# Acid counts from discrete generators: comments on Poisson and fixed loading

**The statement.** A resist film is divided into equal voxels. A voxel holds $N$ photoacid generators, with mean $\langle N\rangle=G$. Each generator is converted into one acid molecule with probability $p$, independently of the others and of $N$. The acid count $A$, taken before any diffusion, quenching or loss, then has the relative variance

$$\frac{\operatorname{Var}A}{\langle A\rangle^2}=\begin{cases}\dfrac{1}{Gp} & \text{if } N \text{ is Poisson distributed,}\\ \dfrac{1-p}{Gp} & \text{if } N=G \text{ in every voxel.}\end{cases}\tag{1}$$

The comments below derive both lines and then work backward, from counts in a flood-exposed film to its conversion and its loading.

**On "with probability $p$": where the photon noise is.** Flood exposure means here that every voxel receives the same mean dose $E$, with no attenuation over the depth of the film. Let the number of photons arriving on the film be Poisson distributed. Let each photon independently activate at most one generator, with a chance per generator that is the same for all and does not depend on the loading. By the splitting property of the Poisson distribution, the numbers of activating events at different generators are independent Poisson variables. Their mean is proportional to the dose and is written $CE$, which defines the exposure constant $C$. A generator converts at its first event, and later events have no effect, so

$$p=1-e^{-CE}.\tag{2}$$

Under these premises the photon fluctuations are contained in the random outcome of each conversion. Adding a separate photon term to (1) would count them twice.

**On the factor $1-p$: why one line has it and the other lacks it.** Write $\operatorname{Var}N=fG$, so that $f$ is the Fano factor (variance divided by mean) of the loading. For given $N$ the acid count is binomial, with mean $Np$ and variance $Np(1-p)$. The law of total variance adds the mean of this conditional variance to the variance of the conditional mean:

$$\mu\equiv\langle A\rangle=Gp,\qquad \operatorname{Var}A=Gp(1-p)+p^2fG.$$

The Fano factor $\Phi$ of the acid count and its relative variance are therefore

$$\Phi\equiv\frac{\operatorname{Var}A}{\mu}=1-p(1-f),\qquad \frac{\operatorname{Var}A}{\mu^2}=\frac{1-p}{Gp}+\frac{f}{G}.\tag{3}$$

The first term of the relative variance comes from conversion and vanishes as $p\to1$. The second comes from loading and does not depend on the dose. Setting $f=0$ gives the second line of (1). Setting $f=1$ adds $1/G=p/(Gp)$, which cancels the $-p$ in the numerator and gives the first line. The conversion noise is thus the same in both cases.

**On what lies between the two lines.** Take a voxel to have $M$ sites, each occupied by a generator independently with probability $\theta$. Then $G=M\theta$ and $f=1-\theta$. A site yields an acid with probability $\theta p$, so $A$ is binomial, with the generating function

$$\langle s^A\rangle=\left[1+\theta p\,(s-1)\right]^M.\tag{4}$$

Fixed loading is the case $\theta=1$. Poisson loading is the limit $M\to\infty$ at constant $G$, in which (4) becomes $\exp[Gp(s-1)]$, the generating function of a Poisson count of mean $Gp$.

The error analysis needs the cumulants of $A$. Put $s=e^t$, differentiate the logarithm of (4) at $t=0$, and use $\mu=M\theta p$ and $\Phi=1-\theta p$:

$$\kappa_2=\mu\Phi,\qquad \kappa_3=\mu\Phi(2\Phi-1),\qquad \kappa_4=\mu\Phi\left[1-6\Phi(1-\Phi)\right].\tag{5}$$

**On the data.** Two pieces of one model film are flood-exposed, the second with twice the dose of the first. On each piece the acid is counted in $n$ = 2000 voxels, taken to be statistically independent, and every acid molecule is taken to be recorded. The table gives the sample mean $m$ and the sample variance $v$, the latter defined with the divisor $n-1$. The values were made for this exercise and are rounded as data would be.

| Piece $i$ | Dose $E_i$ (mJ/cm²) | Mean $m_i$ | Variance $v_i$ |
|---|---|---|---|
| 1 | 30 | 31.12 | 12.1 |
| 2 | 60 | 38.05 | 9.2 |

The unknowns are $C$, $G$ and $f$, and with them the conversion $p_2$ at the higher dose. Equating sample moments to model moments gives the acid Fano factors $\Phi_i=v_i/m_i$, namely $\Phi_1$ = 0.389 and $\Phi_2$ = 0.242. In this inversion $M$ is treated as a continuous parameter.

**On why one dose is not enough.** In (4), $\theta$ and $p$ appear through their product. An empty site and an unconverted generator leave the same record, so no statistic of the counts at one dose separates them. Reading piece 2 with the second line of (1) would give a conversion of $1-\Phi_2$ = 0.758 and a fixed number of 50.2 generators per voxel. Any larger conversion up to 1 fits that piece equally well, with $\theta=(1-\Phi_2)/p_2$.

**On the inversion.** The dose law (2) separates the two factors. Let $x=e^{-CE_1}$ be the fraction of generators that survive the lower dose. Then $m_1=G(1-x)$ and $m_2=G(1-x^2)$, and the ratio $r=m_2/m_1$ equals $1+x$ whatever the loading statistics. For $1<r<2$ the solution is unique:

$$x=r-1,\qquad p_2=1-x^2,\qquad C=-\frac{\ln x}{E_1},\qquad G=\frac{m_1^2}{2m_1-m_2}.\tag{6}$$

With $p_2$ known, (3) gives the loading:

$$\theta=\frac{1-\Phi_2}{p_2},\qquad f=1-\theta.\tag{7}$$

The data yield $x$ = 0.2227, $p_2$ = 0.9504, $G$ = 40.04 and $f$ = 0.202. The second piece is thus a film with 95 percent generator conversion. The variance $v_1$ has not been used and remains available as a check.

**On the errors of the data.** All errors below are standard deviations, propagated to first order, with coefficients evaluated at the measured values. For $n$ independent counts, the sampling formulas for the mean and the variance are

$$\operatorname{Var}m=\frac{\kappa_2}{n},\qquad \operatorname{Var}v=\frac{\kappa_4}{n}+\frac{2\kappa_2^2}{n-1},\qquad \operatorname{Cov}(m,v)=\frac{\kappa_3}{n}.\tag{8}$$

With (5), the errors of $m_1$ and $m_2$ are 0.078 and 0.068, and those of $v_1$ and $v_2$ are 0.38 and 0.29. Quantities from different pieces are uncorrelated. The means are rounded in steps of 0.01 and the variances in steps of 0.1. Treated as a uniform error, whose variance is the squared step divided by 12, rounding adds less than 2 percent to the sampling variance of each entry, and it is left out.

**On how the errors of the means carry through.** The relative variances of the two independent means add in their ratio:

$$\sigma_r^2=\frac{r^2}{n}\left(\frac{v_1}{m_1^2}+\frac{v_2}{m_2^2}\right).$$

Differentiating (6) gives $\delta p_2=-2x\,\delta r$, $\delta C=-\delta r/(xE_1)$ and $\delta G=(\delta m_2-2x\,\delta m_1)/(1-x)^2$. Hence

$$\sigma_p=2x\,\sigma_r,\qquad \sigma_C=\frac{\sigma_r}{xE_1},\qquad \sigma_G=\frac{1}{(1-x)^2}\sqrt{\frac{v_2+4x^2v_1}{n}}.\tag{9}$$

Here $\sigma_r$ = 0.0038. Since $2x<1$ for these data, the conversion has a smaller absolute error than the ratio from which it is found.

**On how the error of the variance carries through.** The numerator and denominator of $\Phi=v/m$ come from the same counts, so their covariance has to be kept. Inserting (5) and (8) into $\delta\Phi=(\delta v-\Phi\,\delta m)/m$ gives

$$\sigma_\Phi^2=\frac{2\Phi^2}{n-1}+\frac{\Phi(1-\Phi)(1-3\Phi)}{nm},\qquad \operatorname{Cov}(\Phi,m)=-\frac{\Phi(1-\Phi)}{n}.\tag{10}$$

From (7), $\delta f=(\delta\Phi_2+\theta\,\delta p_2)/p_2$. The two contributions are correlated because both contain $m_2$. With $\partial p_2/\partial m_2=-2x/m_1$, the covariance of $\Phi_2$ and $p_2$ is $2x\Phi_2(1-\Phi_2)/(nm_1)$, and

$$\sigma_f^2=\frac{1}{p_2^2}\left[\sigma_{\Phi_2}^2+\theta^2\sigma_p^2+\frac{4\theta x\,\Phi_2(1-\Phi_2)}{nm_1}\right].\tag{11}$$

The first term supplies 94 percent of the bracket, so the error of $f$ is set mainly by the measured Fano factor. Equations (6), (7), (9) and (11) give the following parameters of the model film.

| Parameter | Value | Standard error |
|---|---|---|
| Conversion $p_2$ | 0.9504 | 0.0017 |
| Exposure constant $C$ (cm²/mJ) | 0.0501 | 0.0006 |
| Mean generator number $G$ | 40.04 | 0.13 |
| Loading Fano factor $f$ | 0.202 | 0.008 |

**On the unused datum.** By (3), the combination

$$u\equiv\frac{1-\Phi}{\mu}=\frac{1-f}{G}$$

is independent of the dose for any loading distribution. In the site model it equals $1/M$. Its estimate changes by $\delta u=-(\delta\Phi+u\,\delta m)/m$, and (8) and (10) reduce the variance to

$$\sigma_u^2=\frac{2\Phi^2}{m^2}\left(\frac{1}{n-1}-\frac{u}{n}\right).$$

The two pieces give $u_1$ = 0.01964 ± 0.00039 and $u_2$ = 0.01993 ± 0.00020. They differ by 0.65 times the standard error $(\sigma_{u_1}^2+\sigma_{u_2}^2)^{1/2}$ of their difference. This is less than one standard error, so the data are consistent with independent conversion. The number of sites follows as $M=1/u_2$ = 50.2, with the error $\sigma_{u_2}/u_2^2$ = 0.5.

**On which line of (1) describes the film.** The inferred $f$ lies more than twenty of its standard errors from both 0 and 1, so neither line does. At the inferred $G$ and $p_2$, equation (3) gives this comparison.

| Loading | $f$ | Acid variance | Relative standard deviation (percent) |
|---|---|---|---|
| Poisson | 1 | 38.0 | 16.2 |
| Inferred | 0.202 | 9.2 | 8.0 |
| Fixed | 0 | 1.9 | 3.6 |

The Poisson variance exceeds the fixed-loading variance by the factor $1/(1-p_2)$ = 20.2, with the error $\sigma_p/(1-p_2)^2$ = 0.7. The two terms of the relative variance in (3) are equal at $f=(1-p_2)/p_2$ = 0.052, and the inferred $f$ is larger than this. Loading accounts for the fraction $p_2f/\Phi_2$ of the acid variance, here 79 percent. Raising the dose until every generator is converted would lower the relative standard deviation from 8.0 percent to the limit $\sqrt{f/G}$ = 7.1 percent.

The relative standard deviation of the acid count, from (2) and (3), is plotted against the dose for the three loadings, with $G$ = 40.04 and $C$ = 0.0501 cm²/mJ held fixed. With fixed loading it keeps falling toward zero, whereas it levels off at $1/\sqrt{G}$ = 15.8 percent for Poisson loading and at $\sqrt{f/G}$ for the inferred $f$ = 0.202. Of the measured values $\sqrt{v_i}/m_i$, that of piece 2 lies on the inferred curve by construction, while that of piece 1 is a check, since $v_1$ did not enter the inversion.

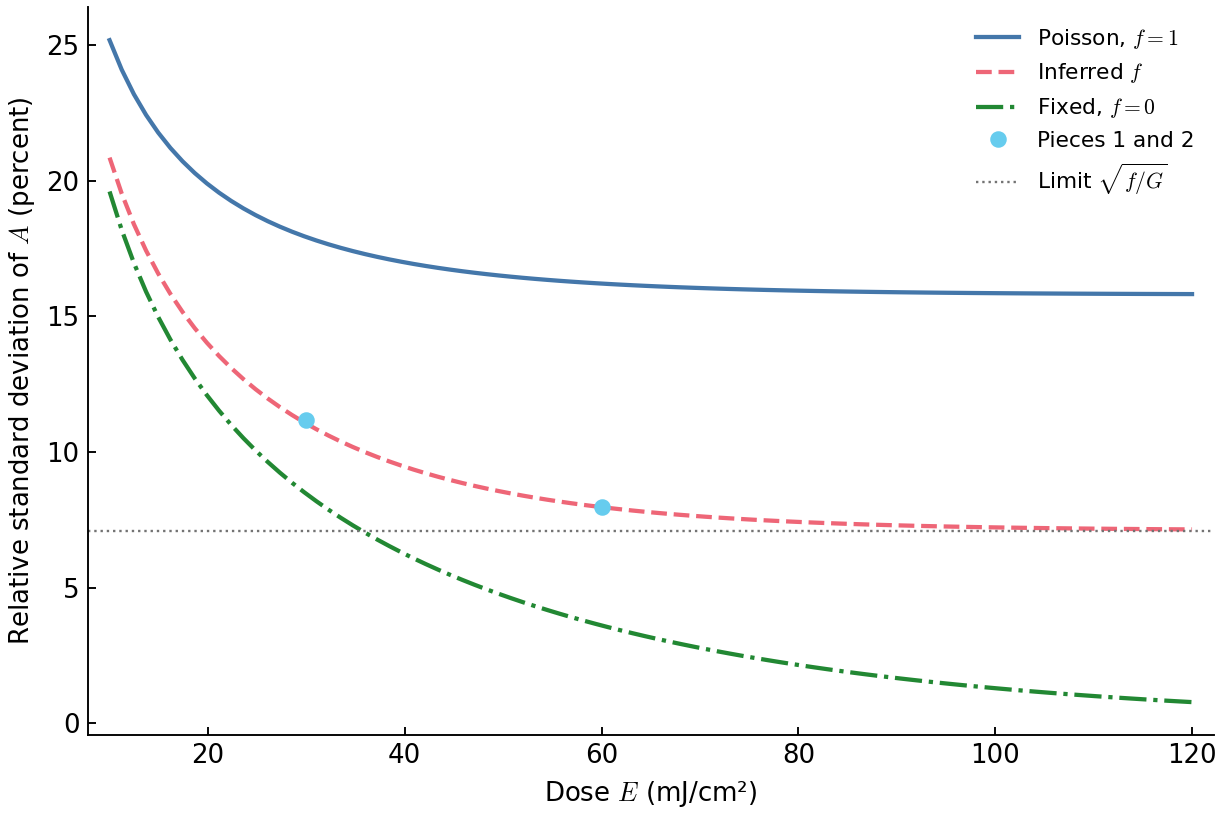

**On errors that more voxels do not remove: the dose.** A calibration factor common to both doses changes the inferred $C$ and leaves $p_2$, $G$ and $f$ unchanged, since the size of the dose enters (6) through $C$ alone. An error in the dose ratio acts differently. If the second dose is really $(2+\varepsilon)E_1$, the ratio of means is $r=(1-x^{2+\varepsilon})/(1-x)$ and the true conversion is $1-x^{2+\varepsilon}$, while (6) returns $1-(r-1)^2$. To first order in $\varepsilon$, the inferred values minus the true ones are

$$\Delta p_2=\varepsilon\,\frac{1+x}{1-x}\,x^2\ln x,\qquad \Delta f=\frac{\theta}{p_2}\,\Delta p_2.$$

An assumed $\varepsilon$ = 0.01 gives $\Delta p_2$ = -0.0012 and $\Delta f$ = -0.0010. Both are smaller in magnitude than the corresponding standard errors, but neither decreases with $n$.

**On errors that more voxels do not remove: missed acid.** Suppose that each acid molecule is recorded independently with probability $\eta$, the same at both doses. In (4), $\theta p$ is then replaced by $\eta\theta p$. The ratio $r$ is unchanged, so $p_2$ and $C$ are still inferred correctly. The combination $u$ is unchanged too, so the check between the two pieces cannot reveal the loss. The inversion returns $\eta G$ and $\eta\theta$ in place of $G$ and $\theta$. With $G$ and $\theta$ denoting the values inferred above,

$$G_{\text{true}}=\frac{G}{\eta},\qquad f_{\text{true}}=1-\frac{\theta}{\eta}.$$

An assumed $\eta$ = 0.9 would mean $G_{\text{true}}$ = 44.5 and $f_{\text{true}}$ = 0.114. Near $\eta=1$ the sensitivity is $\delta f_{\text{true}}=\theta\,\delta\eta$, so the efficiency must be known to within $\sigma_f/\theta$ = 0.010 for its contribution to stay below the sampling error.

If $\eta$ is unknown, the site model confines it to $\theta\le\eta\le1$, and the inferred $f$ is an upper bound on the true one, up to its sampling error. At the other end of that range, a film with a fixed loading of 50 generators per voxel, counted with an efficiency of about 0.80, accounts for the same data.